# Choosing a wafer temperature when etch product returns

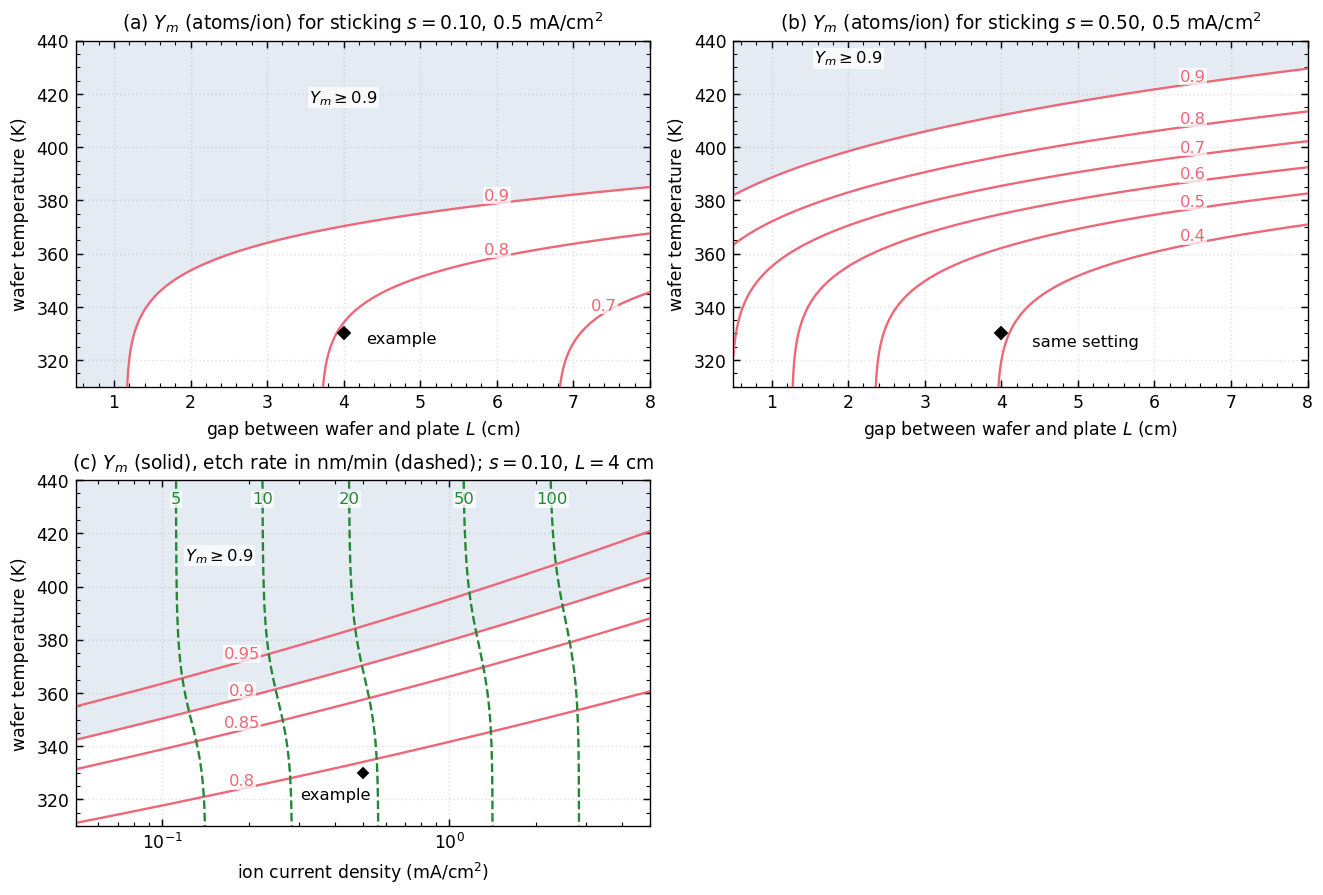

Suppose you want to learn how many atoms one ion knocks from bare chromium, using only the film's thickness loss. In this model of a Cl₂/O₂ plasma at 10 mTorr, that primary yield is set to 1 atom per ion. The net loss $Y_m$ is smaller because some product returns and shields the surface. In the shaded regions, the error is at most 10%.

**Returning.** Product leaving the wafer wanders through the gas towards a plate that removes half of what arrives. If nothing stuck to the wafer, each particle would return on average

$$G \approx 1 + 0.905\,L$$

times, with the gap $L$ in cm. Each return sticks with probability $s$, so the product $sG$ measures the load on the surface. It is 0.82 at the right edge of panel (a) and 0.73 at the left edge of panel (b). Compare the heights of the 0.9 contours at those two edges: the second panel starts almost where the first ends.

**Clearing.** Ions remove stuck product at a fixed 2 particles per ion from a fully covered surface. Heat adds a share that rises steeply with temperature. Near the bottom of panel (a), this share is negligible, so the contours stand upright and only the gap matters. Higher up, they bend over as heat takes command.

At the diamond, heat removes only 0.11 particles per ion from a covered surface. Reaching $Y_m=0.9$ directly above it takes about 3.5, some thirty times more. With a desorption energy of 0.90 eV, about 40 K of heating is enough.

**Waiting.** A lower ion current gives heat more time between impacts. That is why the solid contours in panel (c) slope: each tenfold cut in current lowers the temperature needed for $Y_m=0.9$ by roughly 30 K. But the etch rate falls almost tenfold too. Moving left from the diamond, you leave the panel before reaching the shading. Moving up, you reach it near a dashed line that tells you the etch rate there.

**Choosing.** If $s=0.10$ is certain, a cold wafer will do, provided the gap is narrower than the foot of the 0.9 contour in panel (a). If $s$ could be as high as 0.50, narrowing the gap cannot rescue a cold wafer: even at $L=0$, $sG$ would be 0.5, more than the 0.46 at the diamond in panel (a). Keep the 4 cm gap and 0.5 mA/cm², and set the temperature on or above the 0.9 contour in panel (b). That choice covers both cases.

The sticking, yields and desorption energy are illustrative inputs, so replace them with your own before fixing a recipe. Check also for etching without ions: the model omits it, and in a real chromium etch it could add to the thickness loss and spoil the inferred yield.